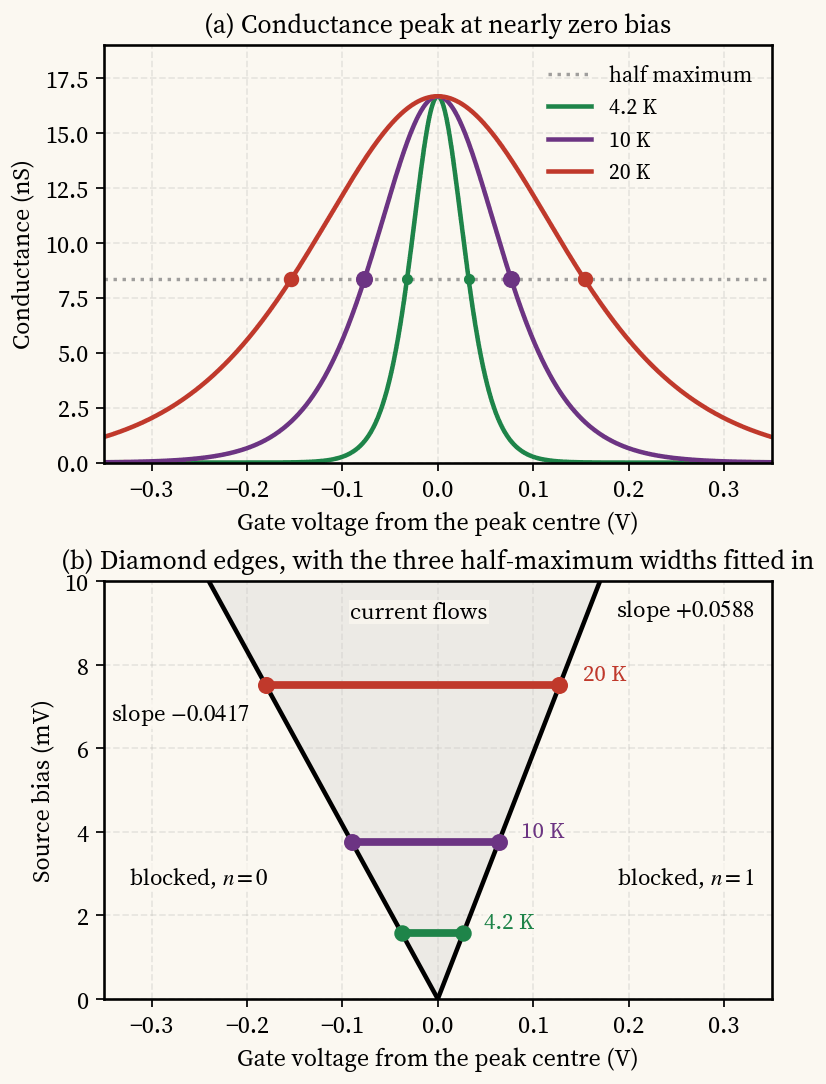

**Thermal width and bias window.** In a single-electron transistor, the temperature of the electrons can be found by comparing two separate measurements: the width of a conductance peak at nearly zero bias, and the slopes of the lines that limit current flow at larger bias. The example is a model of a gold particle 6 nm across, weakly connected to a source and a grounded drain and tuned by a gate. Its capacitances and resistances are rough typical values, and the currents are those of electrons tunnelling one at a time.

Panel (a) gives the first measurement. Each pair of dots marks the full width of a peak at half its maximum. In panel (b) the same width, in the same colour, is laid as a horizontal bar between the two black edges. Each bar fits at only one height, and this height is a voltage on the bias axis.

That voltage measures temperature because both widths are energies seen through the same gate. A change $\Delta V_G$ in gate voltage shifts the particle's energy by $\alpha e\,\Delta V_G$, where $e$ is the elementary charge and $\alpha$, the *lever arm*, is the fraction of the gate voltage that takes effect. At bias $V$, current flows while the energy for adding an electron lies between the levels of the two leads, a window of size $eV$. The grey region is therefore $V/\alpha$ wide. The thermal peak covers an energy of $4.35\,k_BT$, where $k_B$ is Boltzmann's constant and $T$ the temperature, so its width in gate voltage is $4.35\,k_BT/(\alpha e)$. Where the two widths are equal, $\alpha$ cancels:

$$eV = 4.35\,k_BT .$$

With $k_B/e = 0.0862$ mV/K, each kelvin raises the bar by 0.375 mV. The red bar lies at about 7.5 mV, which gives $7.5/0.375 = 20$ K. The height of the purple bar, divided by the same number, returns the temperature of the purple peak. No capacitance has to be known.

**Position of the bars.** The peaks in (a) are symmetric about zero, but the bars in (b) reach further to the left. The source has 59% of the particle's total capacitance, so the particle's potential follows the source by 59% of the bias. At the left edge the gate must cancel this rise to keep the particle aligned with the grounded drain. At the right edge it has to supply only the missing 41% to align the particle with the source. Dividing the bias differently between source and drain would tilt the grey wedge but leave its width at each bias unchanged. The comparison therefore uses only the length of a bar, not its centre.

**Choice of the factor.** The number 4.35 holds for a particle whose energy levels lie so close together that they act as a continuum. If a single, well-separated level carries the current, the factor is 3.53, and the red bar would be read as about 25 K. The peak heights help to tell the two cases apart. For a single level, the maximum grows as $1/T$ on cooling, so it would be five times as high at 4 K as at 20 K. For a continuum, it does not depend on temperature as long as $k_BT$ stays far below the charging energy, here 78 meV. The tops of the three curves in (a) show which rule applies to this model.

A real particle of this size may depart from the continuum rule when cold. Its levels are estimated to lie about 1.1 meV apart on average, three times $k_BT$ at 4.2 K, so the green peak is the one for which the factor is least certain.

**Use in measurement.** The black edges are those of the zero-temperature limit. At finite temperature they are blurred near the tip of the wedge, so their slopes are best taken at biases well above the bars and the lines extended downwards. If the temperature is already known, the comparison can be reversed: the peak width then gives the lever arm, which can be checked against the one obtained from the slopes.